In an ideal graphene sheet at zero temperature, the quantum capacitance per area, $C_q=e^2D$, vanishes at neutrality because the density of states $D$ does. In a sheet with a smooth disorder potential, neutrality holds only on average: the local Fermi level $\varepsilon$, measured from the local Dirac point, varies in sign and magnitude. The example is a model landscape, periodic over 600 nm, with an rms spread of 0.05 eV in $\varepsilon$. It is treated at zero temperature with linear bands and $\hbar v=0.658$ eV nm.

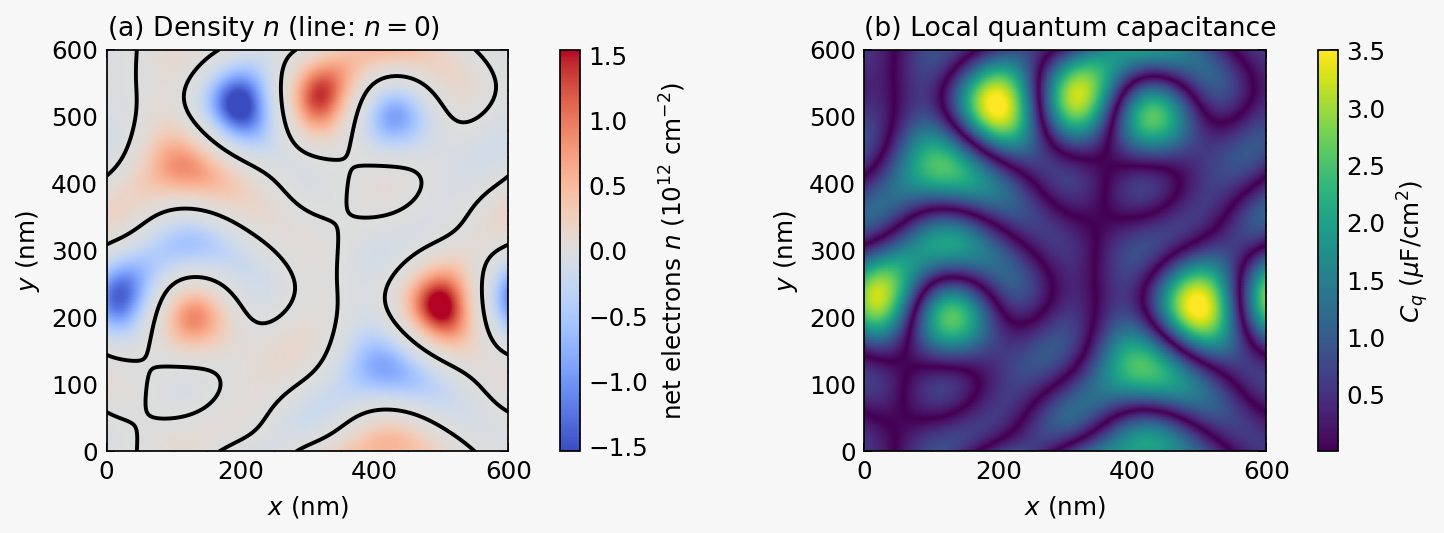

The landscape is neutral overall by symmetry. A displacement of 300 nm along both axes, with opposite edges joined, turns every electron puddle in (a) into a hole puddle of the same shape. The same displacement leaves (b) unchanged. Charge and capacitance therefore average differently:

$$n=\frac{\varepsilon|\varepsilon|}{\pi(\hbar v)^2},\qquad C_q=\frac{2e^2|\varepsilon|}{\pi(\hbar v)^2}.$$

The first is odd in $\varepsilon$ and cancels between partners; the second is even and adds. When the mean level is raised, electron puddles gain electrons and hole puddles lose holes, and both changes put negative charge on the sheet. The average capacitance could vanish only if $\varepsilon$ were zero almost everywhere.

The local zeros, by contrast, are unavoidable in this description. A continuous $\varepsilon$ that takes both signs must pass through zero between them, and the black contours of (a) reappear as the dark threads of (b). A small shift of the mean level moves these contours but cannot remove them all. Being lines, they occupy no area and take no weight in the average.

The threads are narrow although much of (a) is nearly grey, because $C_q\propto\sqrt{|n|}$. At the centre of the electron puddle near $(130, 200)$ nm, the density is about $0.9\times10^{12}\ \text{cm}^{-2}$, so $|\varepsilon|=\hbar v\sqrt{\pi |n|}\approx0.11$ eV. Where the density has dropped to a quarter of this, already a pale tint in (a), the capacitance is still half the value read at the same centre in (b). Across a typical contour $\varepsilon$ changes linearly with distance, so $n$ flattens quadratically on either side while $C_q$ forms a V-shaped cusp.

For a Gaussian distribution of levels with the same rms spread $s$, held fixed as the mean level changes, $\langle|\varepsilon|\rangle=s\sqrt{2/\pi}\approx0.04$ eV, and the average capacitance at neutrality is about $0.94\ \mu\text{F/cm}^2$.

The exact zeros belong to the local, zero-temperature approximation. This requires a potential smooth over $\hbar v/|\varepsilon|$, a length that diverges at the contours. Thermal carriers also fill in the cusps: at 300 K, the local formula gives $0.84\ \mu\text{F/cm}^2$ even where $\varepsilon=0$.